Dear colleague,

A layer with one atom in every well of its substrate has zero rotation, however large the misfit of its free crystal. The small-mismatch rotation formula answers another question, about a weakly bound layer that keeps its own spacing. This letter puts the formula to the wrong use first, then repairs the damage.

## The layer and the conventions

Our model is a triangular metal monolayer with nearest-neighbour springs of stiffness $k$ and free spacing $a$. The substrate offers a triangular lattice of wells with period $b$, aligned with the layer at $\varphi=0$. The free misfit is $d=(a-b)/b$, here 2 %. Atoms move in the plane, and we treat static layers at zero temperature.

The substrate potential has one shell of harmonics,

$$V(\mathbf r)=-2U\sum_{j=1}^{3}\cos(\mathbf G_j\cdot\mathbf r),\qquad U>0,\qquad |\mathbf G_j|=G=\frac{4\pi}{\sqrt3\,b},$$

where neighbouring $\mathbf G_j$ differ by a turn of $\pi/3$. Each well bottom has $V=-6U$, the lowest value that three cosines allow.

For long waves the springs give the force-constant matrix

$$D(\mathbf q)=ka^2\sum_{\text{3 bonds}}\hat{\mathbf n}\hat{\mathbf n}\,(\hat{\mathbf n}\cdot\mathbf q)^2=\frac{3ka^2}{8}\left(q^2\,\mathbf 1+2\,\mathbf q\mathbf q\right).$$

An isotropic layer of atomic mass $m$ has

$$D(\mathbf q)=K\left[q^2\,\mathbf 1+(\eta-1)\,\mathbf q\mathbf q\right],\qquad K=mc_T^2,\qquad \eta=\frac{c_L^2}{c_T^2},$$

with $c_L$ and $c_T$ the longitudinal and transverse sound speeds. Comparison gives $K=3ka^2/8$ and $\eta=3$, the ratio $c_L^2=3c_T^2$ of our setting.

I use an assumed stiffness $K=$ 2 eV and, for the strongly binding substrate, an assumed harmonic $U=$ 20 meV. The layer on this substrate has been grown with one atom in every well. Energies are per atom. Their zero is the unstrained layer of spacing $a$, lying undistorted and out of registry, for which $V$ averages to zero.

## Wrong attempt: a rotation for the locked layer

**This attempt is wrong. Its answer must not be used.**

> The free crystal has a misfit of 2 %, so I set $d=$ 0.02. The layer has $c_L^2=3c_T^2$, which exceeds $2c_T^2$, so the rotated branch applies:
>
> $$|\varphi|=|d|\sqrt{1-2\left(\frac{c_T}{c_L}\right)^2}=\frac{|d|}{\sqrt3}.$$
>
> This is 0.662 degrees. The energy that belongs to this minimum is
>
> $$E=-\frac{9U^2}{8Kd^2},$$
>
> or −562 meV per atom. The gain is large, so the locked layer should turn by 0.662 degrees.

## The symptom

Look at the energy. The springs store no negative energy, and no atom can lie lower than a well bottom. Every arrangement of the layer therefore obeys

$$E\ge-6U.$$

For our substrate this floor is −120 meV per atom. The attempt claims −562 meV, which is below the floor. No arrangement of atoms has that energy.

The violation has a simple threshold. The claimed energy falls below $-6U$ when

$$\frac{9U^2}{8Kd^2}>6U,\qquad\text{that is}\qquad \frac{9U}{8Kd^2}>6.$$

Here the left side of the last inequality is 28.1. The strong substrate has been put into an expression derived for a weak one.

## The faulty line

The faulty line is "The free crystal has a misfit of 2 %, so I set $d=$ 0.02."

The $d$ in the rotation formula describes the mean lattice of the layer as it lies on the substrate. It enters through

$$\mathbf q=\mathbf G-\boldsymbol\tau,$$

where $\boldsymbol\tau$ is the first-order reciprocal vector of that mean lattice next to $\mathbf G$. With one atom in every well, the layer lattice is the substrate lattice. Then $\boldsymbol\tau=\mathbf G$ and $\mathbf q=0$. The free misfit survives as stored strain, and it no longer sets a wave vector.

Putting $d=0$ into the formula would return $\varphi=0$, but that is no proof. The derivation divides by $q^2$, so it says nothing about a locked layer. The two cases need separate arguments.

## Mended derivation, part one: the weakly bound layer

Let the layer keep its free spacing $a=(1+d)b$, and let it be rotated rigidly by $\varphi$. The rotation costs no spring energy. The substrate then displaces the atom at $\mathbf R$ by a small $\mathbf u(\mathbf R)$, with $G|\mathbf u|\ll1$.

**Step 1: the response.** Since $\boldsymbol\tau\cdot\mathbf R$ is a multiple of $2\pi$, the phase $\mathbf G\cdot\mathbf R$ may be replaced by $\mathbf q\cdot\mathbf R$. One cosine of the potential exerts the force $-2U\mathbf G\sin(\mathbf q\cdot\mathbf R)$. Balance with the springs gives

$$\mathbf u=-2U\,D^{-1}(\mathbf q)\,\mathbf G\,\sin(\mathbf q\cdot\mathbf R).$$

**Step 2: the energy.** The undistorted potential energy averages to zero. To second order in $U$, the springs cost $+U^2\,\mathbf G\cdot D^{-1}\mathbf G$ and the displaced atoms gain twice that amount from the substrate. The three cosines have different small wave vectors, so their cross terms average to zero. By the sixfold symmetry they contribute equally:

$$E=-3U^2\;\mathbf G\cdot D^{-1}(\mathbf q)\,\mathbf G .$$

**Step 3: the geometry.** Put $\mathbf G$ along $x$. The layer vector has length $G/(1+d)$ and azimuth $\varphi$. To first order in $d$ and $\varphi$,

$$\mathbf q=G\,(d,\,-\varphi).$$

Misfit supplies the part of $\mathbf q$ along $\mathbf G$, and rotation supplies the part across it. Inverting $D$ gives

$$E(\varphi)=-\frac{3U^2}{K}\;\frac{d^2/\eta+\varphi^2}{(d^2+\varphi^2)^2}.$$

The numerator shows the gain from rotation: it brings in the transverse response, which is softer when $\eta>1$. The denominator shows the price: rotation lengthens $\mathbf q$ and so stiffens the response.

**Step 4: the minimum.** With $x=\varphi^2$,

$$\frac{d}{dx}\,\frac{d^2/\eta+x}{(d^2+x)^2}=\frac{d^2(1-2/\eta)-x}{(d^2+x)^3},$$

where the $d$ in the operator $d/dx$ is the differential sign and every other $d$ is the misfit. For $\eta>2$ the fraction rises up to $x=d^2(1-2/\eta)$ and falls beyond it. For $\eta\le2$ it falls for all $x>0$. The energy is therefore lowest at

$$|\varphi|=\begin{cases}|d|\sqrt{1-2(c_T/c_L)^2}, & c_L^2>2c_T^2,\\ 0, & c_L^2\le 2c_T^2.\end{cases}$$

Both signs of $\varphi$ have the same energy. On the rotated branch the minimum is

$$E_{\min}=-\frac{3U^2}{4Kd^2}\,\frac{\eta}{\eta-1},$$

which becomes $-9U^2/(8Kd^2)$ for $\eta=3$. This is the expression that the wrong attempt carried over to a strong substrate.

A weakly bound layer with $\eta=3$ lowers its energy by turning, whereas layers with $\eta=2$ and $\eta=3/2$ have their lowest energy at $\varphi=0$. The figure shows $E(\varphi)/|E(0)|$ against $\varphi/|d|$ at these three fixed values of $\eta$; in this ratio $U$ and $K$ cancel, and $d$ only sets the scale of the angle. For $\eta=3$ the two equal minima lie at $\varphi=\pm|d|/\sqrt3$, deeper than the unrotated state by 12.5 % of $|E(0)|$.

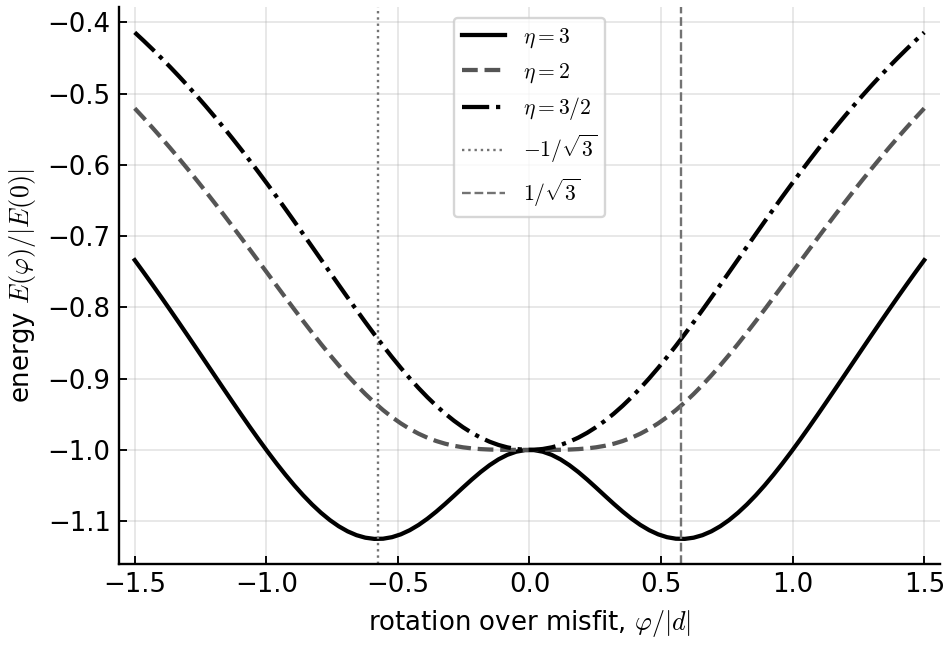

**Step 5: the test of weakness.** For $\eta=3$ at the optimum, one cosine displaces the atoms with an amplitude $2U|D^{-1}\mathbf G|=\sqrt3\,U/(2KGd^2)$. Three such waves cannot add up to more than three times this, so

$$G|\mathbf u|\le\frac{3\sqrt3}{2}\,\frac{U}{Kd^2}.$$

Take the same layer on a second substrate with an assumed $U=$ 0.02 meV. The bound is then 0.0650, below one tenth, as the expansion requires. For this weakly bound, incommensurate layer the small-mismatch rotation is 0.662 degrees.

**Step 6: the finite misfit.** We can also keep the full geometry while retaining long-wave elasticity. Let $z=1/(1+d)$, $\kappa=1-z^2$ and

$$Q=\frac{q^2}{G^2}=1+z^2-2z\cos\varphi .$$

The part of $\mathbf q$ along $\mathbf G$ is $G(Q+\kappa)/2$. In terms of $w=1/Q$,

$$K\,\mathbf G\cdot D^{-1}\mathbf G=w-\left(1-\frac1\eta\right)\frac{(1+\kappa w)^2}{4}.$$

This is a downward parabola in $w$ for $\eta>1$. Its top lies at

$$Q=\frac{\kappa^2(\eta-1)}{2\eta-(\eta-1)\kappa}.$$

For our numbers this $Q$ lies between the limits $(1-z)^2$ and $(1+z)^2$ that a real angle permits. It gives a rotation of 0.646 degrees, close to the small-mismatch value of 0.662 degrees.

## Mended derivation, part two: the locked layer

Return to the strong substrate, with one atom in every well.

**Its orientation.** The atoms occupy the well lattice, so the layer axes are the substrate axes and $\varphi=0$. A turn by a multiple of $\pi/3$ gives the same lattice and is no new orientation.

**Its energy.** Each atom has three springs to its account, each compressed from $a$ to $b$. Hence

$$E_{\rm lock}=-6U+\frac{3}{2}k(a-b)^2=-6U+K\left(\frac{2d}{1+d}\right)^2 .$$

This is −117 meV per atom, above the floor as it must be.

**Its resistance to rotation.** Turn the locked layer rigidly. All spring lengths stay the same, so the spring energy does not change. Every atom was at the lowest value of $V$, so the substrate energy cannot fall. For an extended layer turned by 0.662 degrees, $\mathbf q$ is nonzero and shorter than any nonzero reciprocal vector of the layer. All three cosines then average to zero. The rigid turn costs $6U$, or 120 meV per atom.

**Its stability against distortion.** Compressed springs push sideways, so we should check that they do not buckle the layer in its plane. Displace a finite set of atoms by small $\mathbf u_i$. The linear terms cancel by symmetry.

- The wells contribute $\tfrac{1}{2}(3UG^2)\sum_i|\mathbf u_i|^2$.
- The stretching of a bond contributes a term that is not negative.
- The sideways motion of a compressed bond contributes at least $-\tfrac{1}{2}kd\,|\mathbf u_i-\mathbf u_j|^2$.

Each atom has six bonds, and $|\mathbf u_i-\mathbf u_j|^2\le2|\mathbf u_i|^2+2|\mathbf u_j|^2$. The second-order energy is therefore at least

$$6\left(\frac{UG^2}{4}-kd\right)\sum_i|\mathbf u_i|^2 .$$

Now $UG^2/4=4\pi^2U/(3b^2)$ and $kd=8Kd/(3a^2)$. Because $a>b$, the bracket is positive if

$$\pi^2U>2Kd .$$

The left side is 197 meV and the right side is 80 meV. The locked layer is a local energy minimum, at zero rotation. The argument does not rank it against every arrangement with domain walls. That the layer was grown in registry is a premise here.

## The size of the error

For the locked layer at a free misfit of 2 %, the two answers compare as follows.

| Quantity | Wrong attempt | Locked layer |
|---|---:|---:|
| Rotation (degrees) | 0.662 | 0 |
| Spot separation $q/G$ (%) | 2.31 | 0 |
| Energy per atom (meV) | −562 | −117 |

The whole predicted angle is error. The energy is too low by 446 meV per atom. The angle looks small, but it accumulates with distance. A rigid turn by $\varphi$ moves an atom at distance $R$ from the centre by $2R\sin(\varphi/2)$. This reaches half a substrate period at

$$R=\frac{b}{4\sin(\varphi/2)},$$

which is 43.3 periods from the centre.

In your diffraction pattern, compare the first-order layer spot with the substrate spot before you calculate an angle. If the layer is locked with one atom in every well, the two coincide in radius and azimuth, and the rotation is zero. If the layer is incommensurate, take $d$ from the measured radius of its spot, then check that $U/(Kd^2)$ is small. With both conditions met and $|d|\ll1$, the model layer with $c_L^2=3c_T^2$ turns by $|d|/\sqrt3$ to first order in $d$.

With best regards